## How does the Stoner continuum scale with $q$, $\omega$ and the exchange splitting?

**Question.** I am modelling nickel as a parabolic-band ferromagnet with an assumed exchange splitting $\Delta$ of 0.3 eV. What are the limits of its spin-flip Lindhard function, and at which wavevectors does the behaviour change?

---

**Answer.**

### Conventions and scaling

Take $T=0$ and bands $\varepsilon_k\mp\Delta/2$ for up (majority) and down spins, with $\varepsilon_k=ak^2$ and $a=\hbar^2/2m$. Both spheres are occupied, $0<k_\downarrow<k_\uparrow$, and $n_\sigma=k_\sigma^3/6\pi^2$. With $\eta\to0^+$,

$$\chi^{+-}(q,\omega)=\frac1V\sum_k\frac{n_{k\uparrow}-n_{k+q\downarrow}}{\hbar\omega-\Delta+\varepsilon_k-\varepsilon_{k+q}+i\eta}.$$

The common Fermi level requires $\Delta=a(k_\uparrow^2-k_\downarrow^2)$. Since $\chi^{+-}$ has units of 1/(energy × volume),

$$\chi^{+-}=\frac{k_\uparrow}{a}\,\Phi\!\left(\frac q{k_\uparrow},\frac{\hbar\omega}{ak_\uparrow^2},\frac{k_\downarrow}{k_\uparrow}\right).$$

### Where the continuum lies

Moving an up electron from $k$ to a down state at $k+q$ costs

$$E=\Delta+aq^2+2a\,\mathbf k\cdot\mathbf q=a(|\mathbf k+\mathbf q|^2-k_\downarrow^2)+a(k_\uparrow^2-k^2).$$

Both brackets are non-negative for an allowed transition. The extremes $\mathbf k=\pm k_\uparrow\hat{\mathbf q}$ give

$$E_\pm=\Delta+aq^2\pm2ak_\uparrow q=a[(q\pm k_\uparrow)^2-k_\downarrow^2].$$

The upper edge is $E_+$. The lower edge depends on Pauli blocking, with crossovers at $q_1=k_\uparrow-k_\downarrow$ and $q_2=k_\uparrow+k_\downarrow$:

- For $q\le q_1$ or $q\ge q_2$ it is $E_-$.
- For $q_1\le q\le q_2$ the Fermi spheres, displaced by $q$, intersect. Both brackets can vanish together, so the lower edge is zero.

At a distance $d$ outside this window, on either side, $E_-=2ak_\downarrow d+ad^2$. The gap therefore closes linearly.

### Small $q$, off resonance

Let $z=\hbar\omega-\Delta$. Relabelling the down-spin sum gives

$$\chi^{+-}=\int\!\frac{d^3k}{(2\pi)^3}\left[\frac{n_{k\uparrow}}{z-aq^2-2a\mathbf k\cdot\mathbf q}-\frac{n_{k\downarrow}}{z+aq^2-2a\mathbf k\cdot\mathbf q}\right],$$

with $z\to z+i\eta$. For $|z|>2ak_\uparrow q+aq^2$ both fractions expand as geometric series. The average of $(\mathbf k\cdot\mathbf q)^2$ over a filled sphere is $k_\sigma^2q^2/5$, hence

$$\chi^{+-}=\frac{n_\uparrow-n_\downarrow}{z}+\frac{aq^2(n_\uparrow+n_\downarrow)}{z^2}+\frac{4a^2q^2(n_\uparrow k_\uparrow^2-n_\downarrow k_\downarrow^2)}{5z^3}+O(q^4).$$

### Small $q$, on resonance

At $z=0$ the delta functions select discs of area $\pi(k_\sigma^2-q^2/4)$. Their difference gives, for $q<2k_\downarrow$,

$$\operatorname{Im}\chi^{+-}=-\frac{k_\uparrow^2-k_\downarrow^2}{16\pi aq}=-\frac{\Delta}{16\pi a^2q}.$$

The principal-value integral gives

$$\operatorname{Re}\chi^{+-}=-\sum_\sigma\frac{k_\sigma}{8\pi^2a}F\!\left(\frac q{2k_\sigma}\right),\quad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,$$

where $F=1-x^2/3+O(x^4)$. Thus $q\to0$ and $z\to0$ do not commute: one order gives a $1/z$ pole, the other a $1/q$ divergence. The crossover detuning is $|z|\sim2ak_\uparrow q$.

This real part is half the static non-interacting density response $\chi_{nn}=\chi_\uparrow+\chi_\downarrow$. Near $x=1$, $F'\simeq\frac12\ln|1-x|$, so $\chi_{nn}$ has vertical tangents at $2k_\uparrow$ and $2k_\downarrow$.

### Large $q$ and large $\omega$

At fixed $\omega$, expanding in $1/q$ for $aq^2>|z|+2ak_\uparrow q$ gives

$$\chi^{+-}=-\frac{n_\uparrow+n_\downarrow}{aq^2}-\frac{z(n_\uparrow-n_\downarrow)/a+\frac45(n_\uparrow k_\uparrow^2+n_\downarrow k_\downarrow^2)}{aq^4}+O(q^{-6}).$$

At fixed $q$ and large $\omega$,

$$\chi^{+-}=\frac{n_\uparrow-n_\downarrow}{\hbar\omega}+\frac{\Delta(n_\uparrow-n_\downarrow)+aq^2(n_\uparrow+n_\downarrow)}{(\hbar\omega)^2}+O(\omega^{-3}).$$

### Weak and nearly full polarisation

At fixed $n=n_\uparrow+n_\downarrow$, let $k_F=(3\pi^2n)^{1/3}$, $\varepsilon_F=ak_F^2$ and $\zeta=(n_\uparrow-n_\downarrow)/n$. Then $k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3}$. For small $\zeta$, $\Delta\simeq\frac43\varepsilon_F\zeta$ and $k_\uparrow+k_\downarrow\simeq2k_F(1-\zeta^2/9)$, so

$$q_1=\frac{\Delta}{a(k_\uparrow+k_\downarrow)}\simeq\frac{\Delta}{2ak_F}\left[1+\frac{\Delta^2}{16\varepsilon_F^2}\right].$$

As $\zeta\to1$, the gapless window has width $2k_\downarrow=2k_F(1-\zeta)^{1/3}$ and closes around $k_\uparrow\simeq2^{1/3}k_F[1-(1-\zeta)/6]$.

### Numbers for the nickel model

The compiled spin moment is 0.57 $\mu_B$ per atom (Ekholm 2018). With spin $g$-factor 2, it sets the difference between up and down electrons per atom. I assume 1 band electron per atom and a volume of 10 Å$^3$ per atom. The moment and these assumptions fix $k_\sigma$; $\Delta$ then fixes $a$ and the mass.

| Model quantity | Value |
|---|---:|
| $k_\uparrow$ | 1.67 Å$^{-1}$ |
| $k_\downarrow$ | 1.08 Å$^{-1}$ |
| $m/m_e$ | 20.5 |
| Gap closes, $q_1$ | 0.585 Å$^{-1}$ |
| Gap reopens, $q_2$ | 2.75 Å$^{-1}$ |

At $q=$ 0.1 Å$^{-1}$, below $q_1$, the continuum runs from 0.240 to 0.364 eV. The off-resonance series applies there for detunings above 64.0 meV.

With the moment, volume and electron count held fixed, changing $\Delta$ rescales every continuum energy in proportion but leaves $q_1$ and $q_2$ unchanged.

The lower edge of the continuum coincides with $E_-$ outside the window from $q_1$ to $q_2$, but stays at zero inside it, where $E_-$ is negative. Both are plotted against $q$ for the nickel model, with $\Delta$ fixed at 0.3 eV, the moment at 0.57 $\mu_B$ per atom, the volume at 10 Å$^3$ per atom and the electron count at 1 per atom.

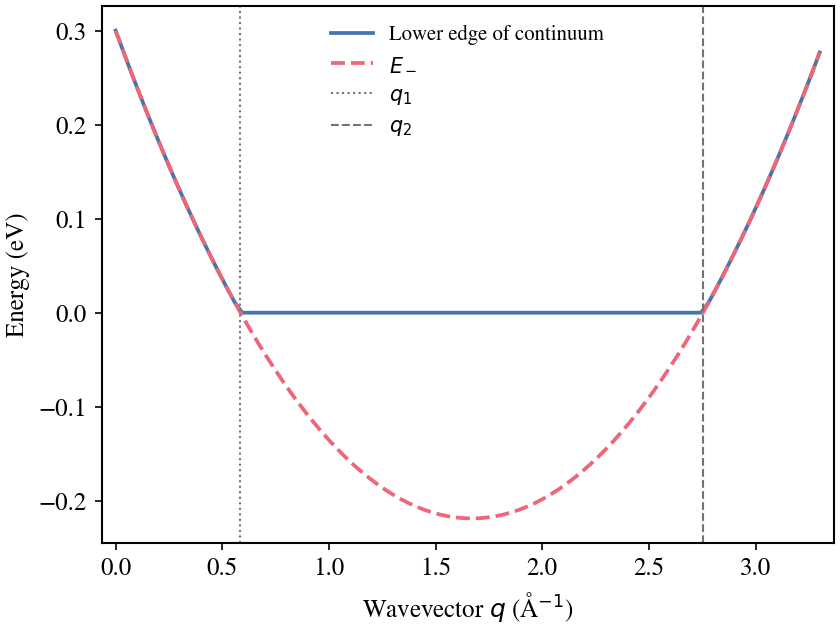

